Q: How can strain alone give a hydride two plateau pressures?

I am trying to understand the plateau of an interstitial hydride, with LaNi₅ and hydrogen gas in mind. I have met this claim: if the hydrogen-poor phase α and the hydrogen-rich phase β stay coherent, absorption and desorption happen at different pressures, with

ln(p_abs/p_des) = 8 v₀ G ε₀² (1+ν) Δ / ((1−ν) kT),

where Δ is the difference in hydrogen content between the phases. No friction, no dislocations, no slow diffusion. What puzzles me is that elastic energy is a state function. How can it produce hysteresis? Is there a smallest possible model in which everything can be solved by hand? And is Δ the composition gap with stress or without it?

A: The elastic energy of a coherent mixture is zero when the grain is all α, zero when it is all β, and positive in between. In a grain that exchanges hydrogen with a gas, this hump is a barrier proportional to the volume of the grain. Absorption without a barrier starts when the gas has tilted the hump away in one direction, desorption when it has tilted it away in the other. The Δ in your formula is the gap between the phases under coherency stress. Two regions and two parabolas suffice to show all this.

1. The model

Take a spherical grain with N interstitial sites and volume v₀ per site. A core and a concentric shell hold the two phases. A fraction z of the volume is β, with site occupancy c₂; the rest is α, with occupancy c₁. The premises are:

• Linear isotropic elasticity, with the same shear modulus G and Poisson ratio ν in both phases.
• Hydrogen expands the lattice equally in all directions, with linear strain ε₀ per unit of c.
• The interface is coherent (displacements are continuous) and has no energy of its own.
• The outer surface is free of traction; the pressure of the gas on the solid is set to zero.
• The gas is ideal and diatomic, and the temperature T is constant.

Let μ be the chemical potential of a hydrogen atom, counted from its value at stress-free coexistence of α and β. With that zero, and after subtraction of a common constant, the stress-free energies per site are taken as

f₁(c) = ½K(c − a)² for α,
f₂(c) = ½K(c − b)² for β.

The stress-free gap is D = b − a. The actual gap is Δ = c₂ − c₁, still to be found.

2. The elastic hump

Let β be the core, with radius r₁, in a grain of radius r₂, so that z = r₁³/r₂³. The core would like to be larger by the linear strain η = ε₀(c₂ − c₁). The shell holds it back with a pressure P. With the bulk modulus B = 2G(1+ν)/(3(1−2ν)), the elastic strain of the core is −P/(3B) in each direction.

In the shell the radial displacement is sr + t/r², and the radial stress (tension positive) is 3Bs − 4Gt/r³. This stress must vanish at r₂ and equal −P at r₁, which gives

s = Pz/(3B(1−z)),  t = P r₁³/(4G(1−z)).

Continuity of the displacement at r₁ requires

η − P/(3B) = s + t/r₁³.

Inserting s and t and solving for P:

P = (1−z) · 4Gη(1+ν)/(3(1−ν)).

The stored energy is half the misfit volume strain times the pressure times the core volume, ½ · 3η · P · zV. Per site this is

e = A (c₂ − c₁)² z(1−z),  A = 2 v₀ G ε₀² (1+ν)/(1−ν).

If β grows from the surface inwards instead, the core is α, its volume fraction is 1−z and its misfit is −η. The energy e is unchanged.

3. Open the grain to the gas

At fixed μ the quantity to minimise is the grand potential per site,

ω = (1−z) f₁(c₁) + z f₂(c₂) + A z(1−z)(c₂ − c₁)² − μ[(1−z)c₁ + z c₂].

First let hydrogen equilibrate within and between the phases at a given z. Setting the derivatives with respect to c₁ and c₂ to zero gives

K(c₁ − a) = μ + 2Az(c₂ − c₁),
K(c₂ − b) = μ − 2(1−z)A(c₂ − c₁).

Subtracting the first from the second leaves K(Δ − D) = −2AΔ, hence

Δ = D / (1 + 2(A/K)).

The gap is smaller than the stress-free one, and it depends neither on z nor on μ. Putting the compositions back into ω gives

ω(z) = −½μ²/K − μa − μDz + A D Δ z(1−z).

The first two terms do not depend on z. The third is the tilt supplied by the gas, the last is the hump. The slope is

dω/dz = D [AΔ(1−2z) − μ].

Now read off what happens:

• Start in α (z = 0) and raise μ. The slope at z = 0 is positive as long as μ < AΔ, so a thin layer of β costs energy and shrinks back. At μ = AΔ the slope is −2ADΔz, downhill all the way to z = 1. The whole grain converts.
• Start in β (z = 1) and lower μ. By the same argument β persists until μ = −AΔ, where the whole grain converts back.

So μ_abs − μ_des = 2AΔ.

One H₂ molecule supplies two atoms, so μ = ½ kT ln(p/p₀), where p₀ is the stress-free plateau pressure. Therefore

ln(p_abs/p_des) = 4AΔ/(kT) = 8 v₀ G ε₀² (1+ν) Δ / ((1−ν) kT),

which is the formula you quoted.

4. Where the state function hides the hysteresis

The two uniform states have ω(1) − ω(0) = −μD. They are equally good at μ = 0, that is at p = p₀. A grain that could pick its lowest state would switch there in both directions. What stops it is the maximum of ω between them. For |μ| < AΔ it lies at

z* = ½ (1 − μ/(AΔ)),

and seen from α its height for the whole grain is N A D Δ z*². This grows in proportion to N. The energy is a perfectly good state function; the history decides which of its two minima the grain occupies.

Compare a closed grain, with a fixed mean content c̄ = (1−z)c₁ + z c₂. Its energy per site, after the same equilibration of hydrogen, is

φ = ½K(c̄ − a − zD)² + A D Δ z(1−z).

The second derivative with respect to z is KD² − 2ADΔ = KDΔ, which is positive. The mixture is then a stable minimum, with

μ = AΔ(1−2z).

Its chemical potential falls as the grain takes up hydrogen. The same states that are stable in the closed grain are the tops of the barrier in the open one.

5. Numbers

I have no measured data for LaNi₅ to put in, so these values describe a model hydride. The temperature is 300 K. The assumed parameters are v₀ = 15 Å³, G = 50 GPa, ν = 0.3, ε₀ = 0.03, a = 0.1, b = 0.9 and K = 0.2 eV. They give:

A = 15.6 meV
D = 0.800, Δ = 0.692
μ_abs = +10.8 meV, μ_des = −10.8 meV
μ_abs − μ_des = 21.6 meV
ln(p_abs/p_des) = 1.67
p_abs/p_des = 5.34
p_abs/p₀ = 2.31, p_des/p₀ = 0.433

Here is the landscape ω(z) − ω(0), in meV per site, at three settings of the gas:

z = 1/4:  μ = 0 gives 1.62;  μ = ½AΔ gives 0.54;  μ = AΔ gives -0.54
z = 1/2:  μ = 0 gives 2.16;  μ = ½AΔ gives zero;  μ = AΔ gives -2.16
z = 3/4:  μ = 0 gives 1.62;  μ = ½AΔ gives -1.62;  μ = AΔ gives -4.87
z = 1:  μ = 0 gives zero;  μ = ½AΔ gives -4.33;  μ = AΔ gives -8.66

In the middle setting β is already the better phase, yet the path from α still begins uphill. In the last setting the hill is gone.

The hump that separates α from β at μ = 0 is gone at both thresholds: at μ = AΔ the curve runs downhill all the way from α to β, and at μ = −AΔ all the way from β to α. The curves show ω(z) − ω(0) against the β fraction z for the three settings above and for the desorption threshold, with T = 300 K, A = 15.6 meV, D = 0.800 and Δ = 0.692 held fixed.

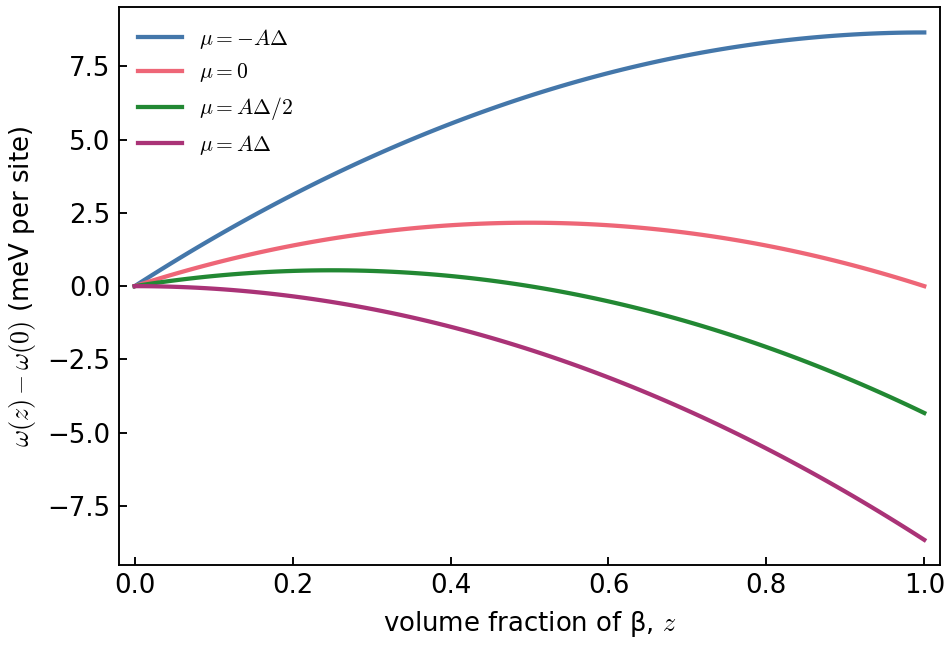

Could a thermal fluctuation carry the grain over? For an assumed grain radius of 20 nm there are N = 2.23 × 10⁶ sites. At μ = 0 the barrier is N A D Δ/4, which is 1.87 × 10⁵ kT. Approaching absorption, it drops to one kT when z* = √(kT/(N A D Δ)) = 0.00116. At that point μ is below AΔ by the fraction 2z*, or 0.231 %. For this grain, then, allowing a barrier of one kT moves the threshold by less than one percent.

The loop also has a price. At any given μ the uniform β grain holds D more hydrogen per site than the uniform α grain, since their contents are b + μ/K and a + μ/K. The area of the loop in the plane of μ and c̄ is therefore 2AΔD, here 17.3 meV per site. After a full cycle the grain is back in its initial state, so this work leaves as heat. Note the two different gaps in that product: the height of the loop contains Δ, its width is D.

6. Does this depend on the parabolas?

No. Keep the elastic energy A(c₂ − c₁)² z(1−z), but let f(c) be any smooth free energy per site for which

g(c) = f(c) + A c²

has one common tangent, touching at c₁ and c₂ and lying below g elsewhere. Let f itself be strictly convex for c ≤ c₁ and for c ≥ c₂; since A is positive, g is then strictly convex there too.

Start from uniform α with occupancy c, so μ = f′(c). A change of c that is the same throughout the grain costs no elastic energy, so the convexity of f makes uniform α stable against it up to c₁. Converting a small fraction z to β with occupancy y changes the grand potential per site by z times

f(y) − f(c) + A(y − c)² − μ(y − c).

Replace f by g − Ac² and μ by g′(c) − 2Ac. The terms in A cancel, and what remains is

g(y) − g(c) − g′(c)(y − c).

This is the height of g(y) above its own tangent drawn at c. For c < c₁ it is positive for every β composition y, so β cannot start. At c = c₁ the tangent touches g again at c₂ and the cost is zero. Desorption starts at c₂ for the same reason. The common tangent has equal slopes at both ends:

f′(c₁) + 2Ac₁ = f′(c₂) + 2Ac₂.

Hence

μ_abs − μ_des = f′(c₁) − f′(c₂) = 2(c₂ − c₁)A = 2AΔ.

That is the general statement, and it settles your last question: Δ is the distance between the tangent points of f + Ac², not of f.

For the two parabolas, let f be the lower of the two at each c. The kink where they cross does no harm, since the tangent points lie to either side of it. They are c₁ = a + AΔ/K and c₂ = b − AΔ/K, and f′(c₁) = AΔ, as in section 3.

Using D in place of Δ would give a pressure ratio of 6.94 instead of 5.34 in the numerical example. The two agree in the limit K → ∞, where each phase has a fixed composition.

A second example has a smooth f. Take the regular solution

f(c) = kT[c ln c + (1−c) ln(1−c)] + W c(1−c),

with an assumed W = 0.08 eV and the same A and T. Since Ac² = Ac − Ac(1−c), adding Ac² amounts to replacing W by W − A, apart from a linear term that does not move the tangent points. They are symmetric about c = ½ and obey

kT ln(c₁/(1−c₁)) + (W − A)(1 − 2c₁) = 0.

A solution with c₁ < ½ exists if ½(W − A) > kT, which holds here. Solving numerically gives Δ = 1 − 2c₁ = 0.705, against a stress-free gap of 0.875. Since f″(c) = kT/(c(1−c)) − 2W is positive at c₁, f is strictly convex for c ≤ c₁ and, by symmetry, for c ≥ c₂, as required. The slopes of f at the two tangent points differ by 0.854 kT, and 2AΔ/(kT) is 0.854. A different free energy gives a different Δ and the same law.

7. The same gap as a voltage

Suppose the host takes up a singly charged ion together with one electron, and its voltage is measured against an electrode of fixed potential. Then V = V₀ − μ/e, with V₀ the stress-free plateau voltage. Insertion starts at V₀ − AΔ/e and extraction at V₀ + AΔ/e, so the voltage gap is 2AΔ/e. With the parameters of section 5 this is 0.0216 V. The factor of two from the diatomic gas is absent, because here one unit of charge goes with one inserted atom.